# Choosing the thickness of a ferroelectric memory film

A ferroelectric film in a transistor gate stores a bit in the direction of its polarization. Reversing the polarization shifts the gate voltage at which the field $E_I$ in the insulating layer beneath the film is zero. A larger shift makes the two states easier to tell apart. The figure shows this shift, calculated for a model film of three thicknesses $t_F$, after a 4.4 V pulse of length $t_p$.

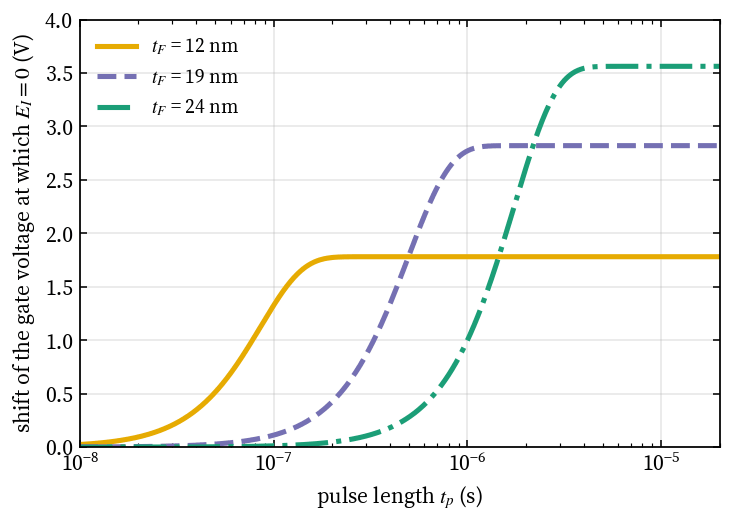

Compare yellow with teal, a film twice as thick. Its plateau is twice as high, so teal is at half its final height exactly where it cuts the yellow plateau, near 1.5 µs. Yellow reaches half of its own plateau at about 0.07 µs. Doubling the thickness therefore doubles the shift but makes switching some twenty times slower. The same voltage across a thicker film gives a weaker field, and in this model the switching time grows exponentially with the inverse of the field.

So the pulse length decides which film is best. Follow the uppermost curve from left to right: it changes colour twice. Between those two crossings the 19 nm film wins, over a range in which the pulse length grows only about fourfold.

Time and hardware: the run behind this took 0.04 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
